# Set the kite angle so the methyl lobe stays centred

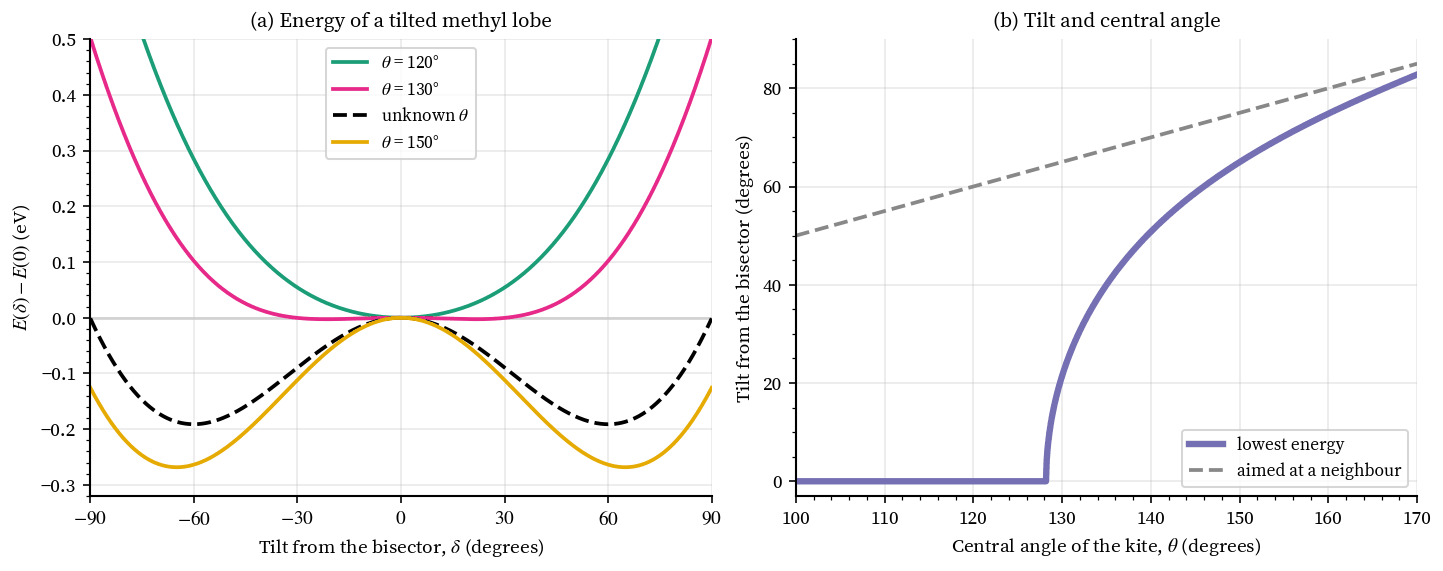

**Task.** In a four-centre hydrogen exchange at a d⁰ metal, a methyl carbon sits opposite the metal, between two hydrogens that subtend the angle $\theta$ at it. Its sp³ lobe can tilt by $\delta$ from their bisector. A model kite of unknown $\theta$ gives the dashed curve in (a). Find its angle, then choose a replacement from 120°, 130° and 150° whose lowest-energy lobe lies on the bisector, even if $\theta$ opens by 5°.

The curves come from a four-orbital, four-electron model with fixed bond lengths and metal coupling. Repulsion between filled orbitals is omitted.

## Find the hidden angle

The model energy is $E=-2\sqrt{Q}$. The lobe's two couplings to the hydrogens enter $Q$ through their sum, which brings in $\cos\delta$, and through their squares, which bring in $\cos 2\delta = 2\cos^2\delta-1$. So $Q$ is a parabola in $x=\cos\delta$, and equal energies mark points equally far from its axis.

Compare the dashed curve's height at the right edge of (a), where $x=0$, with its height at the centre, where $x=1$. The comparison puts the axis at $x=1/2$, so the minima lie at $\delta=\pm60°$. Carry that tilt to the thick solid curve in (b) and read down: $\theta\approx146°$.

## Choose the replacement

**Choose 120°**, about 26° narrower than the unknown kite. The solid curve in (b) leaves zero about 8° above this choice, so a 5° opening still leaves 3° in hand.

The 130° kite fails by only about 2°, yet (b) already gives it a tilt of roughly 20°. Near the corner the tilt grows as the square root of the excess angle, so a small overshoot turns the lobe a long way. The magenta curve in (a) shows how little energy drives that turn: its floor is almost flat. The margin therefore has to be set in (b), where the loss of centring is plain.